# Pitch division by quadratic exposure

## The statement and the question

Two equal, separate sinusoidal exposures of visibility $V$, displaced by half a period, cancel in a resist that adds linear doses. A resist with quadratic exposure records half the original period, with visibility

$$v=\frac{V^2}{2+V^2}\le\frac{1}{3} .$$

The exposures are separate if the pause between them, or the duration of each, is long compared with the lifetime of the intermediate state through which the resist reacts.

**Reference case.** Two beams of wavelength 405 nm, polarised perpendicular to their common plane of incidence, meet in a model two-step absorption resist and form fringes of period $\Lambda=$ 300 nm. The beams are equally strong, so $V=1$. A second, equal exposure follows after a displacement of $\Lambda/2$. Each exposure lasts an assumed 50 lifetimes of the intermediate state, and the assumed dark pause between them lasts 20 lifetimes.

**Question.** One condition is changed at a time. Does the contrast of the fine lines fall, does the original period return, and by how much?

1. One beam of each pair is weakened to 0.5 of the other's intensity.
2. The second exposure is weakened to 0.95 of the first, in intensity or in duration.
3. The displacement misses $\Lambda/2$ by 5 nm.
4. The dark pause is removed.
5. The intensity is raised by a factor of 10.
6. Three exposures displaced by $\Lambda/3$ replace the two.

The comments below explain the terms of the statement and its conditions, and answer these questions where the relevant term is explained.

**Conventions.** Visibility means $(\max-\min)/(\max+\min)$. Intensities are measured in units of the mean intensity of one reference exposure, $K=2\pi/\Lambda$, and $x$ runs across the fringes. The record is the local amount $P(x)$ of reacted initiator. Its diffusion, the depletion of the ground state and the variation of light with depth are left out of the model.

## Comment on "quadratic exposure"

The square comes from two absorptions in sequence. Let $\Phi$ be the photon flux, $n$ the fraction of initiator in the intermediate state, $k$ its decay rate back to the ground state, and $\sigma_1,\sigma_2$ the cross sections of the two steps. Both steps absorb the same light. With the ground-state fraction held at 1,

$$\dot n=\sigma_1\Phi-kn-\sigma_2\Phi n,\qquad \dot P=\sigma_2\Phi n .$$

For $\sigma_2\Phi\ll k$ the last term of the first equation is dropped. Starting from $n=0$, the intermediate fraction is $n=(\sigma_1\Phi/k)(1-e^{-kt})$. An exposure of duration $T$, with $\theta=kT$, then yields

$$P=\frac{\sigma_1\sigma_2\Phi^2}{k^2}\left(\theta-1+e^{-\theta}\right).$$

The bracket depends on time and not on position. The yield is therefore quadratic in intensity for any duration, even before $n$ has become steady. It is not a function of the dose $\Phi T$ alone.

## Comment on "cancel" and "records half"

The two intensity patterns are $I_1=1+V\cos Kx$ and $I_2=1-V\cos Kx$. Their sum is the same at every $x$. A resist whose state depends on the summed linear dose therefore receives no pattern, and a steep development curve does not help: any function of a constant is constant. The nonlinearity has to act on each exposure before the results are added.

Half the period follows from symmetry. Moving the pattern by $\Lambda/2$ exchanges $I_1$ and $I_2$, which leaves $F(I_1)+F(I_2)$ unchanged for any local response $F$. The response decides how much contrast survives. For the square, up to a common factor,

$$P=(1+V\cos Kx)^2+(1-V\cos Kx)^2=2+V^2+V^2\cos 2Kx .$$

The terms linear in $V$ have cancelled, and the ratio of the oscillating part to the mean is $v$.

In air, beams incident at angles $\pm\alpha$ give $\Lambda=\lambda/(2\sin\alpha)$, so their fringe period cannot be below half the wavelength, 202 nm. The recorded period is 150 nm, which lies below that bound. The light in each exposure still obeys it; the finer period arises in the sum of the two chemical yields.

This symmetry sorts the changes in advance. A change that treats both exposures alike and keeps the displacement at $\Lambda/2$ can alter the contrast but cannot restore the original period. A change that makes the exposures unequal, or misplaces one, can restore it.

## Comment on "visibility $V$": one beam is weakened

**Reasoning.** Both exposures change alike, so the period stays $\Lambda/2$. The visibility has its maximum at equal beams, so a small imbalance costs contrast in second order.

For an intensity ratio $q$ the interference term is twice the product of the field amplitudes, which gives

$$V=\frac{2\sqrt q}{1+q}=\frac{1}{\cosh\left(\frac{\ln q}{2}\right)}\approx1-\frac{(\ln q)^2}{8}.$$

The recorded contrast responds to $V$ through

$$\frac{d\ln v}{d\ln V}=\frac{4}{2+V^2},$$

which is $4/3$ at $V=1$. The expected relative change is therefore $-(\ln q)^2/6$, or −8.0 %.

**Calculation.** At $q=$ 0.5 the optical visibility is 0.943. The recorded visibility falls from 0.333 to 0.308, a relative change of −7.7 %. The weaker beam also lowers the mean intensity, but it does so equally in both exposures, and a common factor drops out of $v$.

The derivative also explains "at most $1/3$". It is positive for $0<V\le1$, so $v$ rises with $V$ and reaches its largest value at $V=1$. The bound comes from the background: at full optical visibility the recorded minima are half as high as the recorded maxima. At each minimum both exposures have intensity 1 and each contributes its square.

## Comment on "two exposures": the second is weaker

**Reasoning.** The exposures are no longer interchangeable, so the original period returns. Alternate lines belong to different exposures, and the lines of the second become weaker. An intensity error enters squared and should count twice. A time error in a long exposure should count about once, because the yield then grows nearly linearly with duration.

**Calculation.** Let the second yield carry the weight $w$:

$$P=(1+w)\left(1+\frac{V^2}{2}\right)+2(1-w)V\cos Kx+(1+w)\frac{V^2}{2}\cos2Kx .$$

Relative to the mean, the half-period component keeps its amplitude $V^2/(2+V^2)$ for every $w$. The new component of period $\Lambda$ has the relative amplitude

$$m_1=\frac{4\,|1-w|\,V}{(1+w)(2+V^2)}.$$

At $V=1$ the heights of alternate maxima are in the ratio $1:w$, since each exposure is dark at the maxima of the other.

If the intensity is reduced to $r=$ 0.95, then $w=r^2$, and every second line is lower by 9.75 %. The original period returns with $m_1=$ 0.0683. If the duration is reduced by the same factor instead,

$$w=\frac{r\theta-1+e^{-r\theta}}{\theta-1+e^{-\theta}},$$

and every second line is lower by 5.10 %. A measurement of the half-period component alone, normalised to the mean, would miss both errors.

## Comment on "half a period": the displacement is wrong

**Reasoning.** Each exposure carries its own set of lines. If the second set is displaced by $\Lambda/2+\delta$, one gap between neighbouring lines widens by about $\delta$ and the next narrows by about $\delta$. Adjacent gaps should differ by about $2\delta$, or 10 nm here. The exposures remain equally strong, so the lines should keep equal heights.

**Calculation.** Put $\varepsilon=K\delta$ and $\psi=Kx-\varepsilon/2$. The sum becomes

$$P=2+V^2-4\sin\psi\,V\sin\frac{\varepsilon}{2}+V^2\cos\varepsilon\cos2\psi .$$

The component of period $\Lambda$ is of first order in $\varepsilon$, while the loss of the half-period component is of second order. Setting the derivative to zero gives maxima at $\psi=-\beta$ and $\psi=\pi+\beta$, where

$$\sin\beta=\frac{\sin(\varepsilon/2)}{V\cos\varepsilon},$$

provided that $\cos\varepsilon>0$ and the right side lies between $-1$ and 1. Both maxima have the same $\sin\psi$ and the same $\cos2\psi$, hence equal heights. Adjacent gaps differ by

$$\Delta=\frac{2\beta\Lambda}{\pi}\approx\frac{2\delta}{V}.$$

For $\delta=$ 5 nm and $V=1$ this gives $\Delta=$ 10.1 nm, and the half-period component loses 0.55 % of its amplitude.

The factor $1/V$ goes beyond the first estimate. When $V<1$, the other exposure is not dark at a line, and the slope of its yield pushes the maximum further from the centred position. Lower optical visibility therefore enlarges the placement error as well as reducing the contrast.

Dose error and displacement error thus leave different marks: the first gives unequal heights, the second gives unequal gaps.

## Comment on "separate": the pause is removed

**Reasoning.** Intermediate states left by the first exposure can absorb light of the second. This adds a product $I_1I_2=1-V^2\cos^2(Kx)$, which is largest where the sum of squares is smallest. It fills the minima, so the contrast must fall. The product is unchanged when the exposures are exchanged, so the period stays $\Lambda/2$. The leftover population survives for about one lifetime of a long exposure, so the loss should be small.

**Calculation.** Let the pause last $g$ lifetimes. At the start of the second exposure the leftover fraction is $(\sigma_1\Phi_1/k)(1-e^{-\theta})e^{-g}$. Integrating its decay under the second illumination and dividing by the yield factor of one exposure gives

$$P\propto I_1^2+I_2^2+2\chi I_1I_2,\qquad
\chi=\frac{(1-e^{-\theta})^2e^{-g}}{2(\theta-1+e^{-\theta})}.$$

Inserting the two patterns yields

$$v=\frac{(1-\chi)V^2}{2(1+\chi)+(1-\chi)V^2}.$$

With the pause removed, $\chi=$ 0.0102, and the visibility falls from 0.333 to 0.329. If each exposure is then also shortened to 1 lifetime, $\chi$ rises to 0.543 and the visibility drops to 0.129.

For $g=0$ and $\theta\to0$, $\chi$ tends to 1. The yield becomes the square of $I_1+I_2$, a constant, and the pattern vanishes. "Separate" therefore means separated in the memory of the resist: either the pause or each exposure must be long compared with the intermediate lifetime.

The exposure duration $\theta$, equal for both exposures, is varied in the figure, which shows the recorded visibility at $V=1$ and $\eta\to0$ for dark pauses of $g=0$, 1 and 3 lifetimes. Without a pause the pattern fades away as the exposures become short, whereas a pause of 3 lifetimes preserves most of the contrast even there. For long exposures all three curves approach $1/3$, with or without a pause.

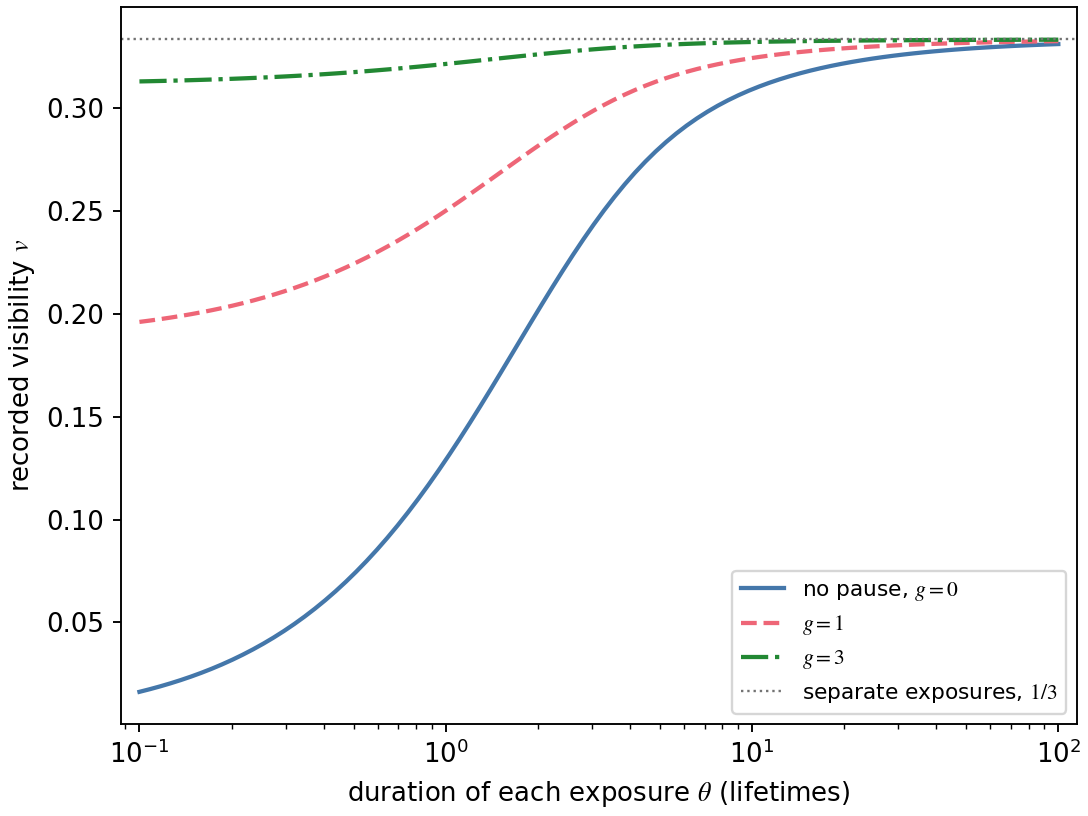

## Comment on "quadratic", again: the intensity is raised

**Reasoning.** Under strong light an intermediate state absorbs a second photon before it can decay. The first absorption then sets the pace, and the response bends from quadratic towards linear. A linear response cancels the pattern, so more intensity means less contrast. Both exposures change alike, so the period stays $\Lambda/2$.

**Calculation.** Keep the term $\sigma_2\Phi n$ and take the long-exposure limit, in which $n$ is steady and leftover intermediates drop out. With $\eta=\sigma_2\Phi_0/k$ at the mean flux $\Phi_0$,

$$P\propto F(I_1)+F(I_2),\qquad F(I)=\frac{I^2}{1+\eta I}.$$

Since $F''=2/(1+\eta I)^3>0$, the sum is smallest where both intensities equal 1 and largest where one vanishes and the other is twice the mean, for $V=1$. These values are $2/(1+\eta)$ and $4/(1+2\eta)$, so

$$v=\frac{1}{3+4\eta}.$$

For an assumed $\eta=$ 0.02 at the starting intensity, the visibility is 0.325. Raising the intensity by a factor of 10 raises $\eta$ by the same factor and lowers the visibility to 0.263. The other comments use the limit $\eta\to0$, which gives back $1/3$.

## Comment on "half": why not a third?

**Reasoning.** Three equal exposures displaced by $\Lambda/3$ cancel every harmonic whose order is not a multiple of 3. The square of a sinusoidal pattern contains no harmonic above the second. The constant alone survives.

**Calculation.** For well-separated exposures,

$$\sum_{j=0}^{2}\left[1+V\cos\left(Kx-\frac{2\pi j}{3}\right)\right]^2=3\left(1+\frac{V^2}{2}\right).$$

The visibility falls from $1/3$ to zero. In the quadratic resist, replacing the two exposures by three equal ones displaced by $\Lambda/3$ removes the lines instead of dividing them further; a third of the period would require a response that contains the third harmonic.

## The answers together

| Change | Half-period pattern | Original period |
|---|---|---|
| One beam weaker | visibility falls to 0.308 | absent |
| Second exposure less intense | relative amplitude unchanged | returns as unequal heights |
| Displacement wrong | slightly weaker | returns as gaps differing by 10.1 nm |
| Pause removed | visibility falls to 0.329 | absent |
| Intensity raised | visibility falls from 0.325 to 0.263 | absent |
| Three exposures at $\Lambda/3$ | vanishes | absent |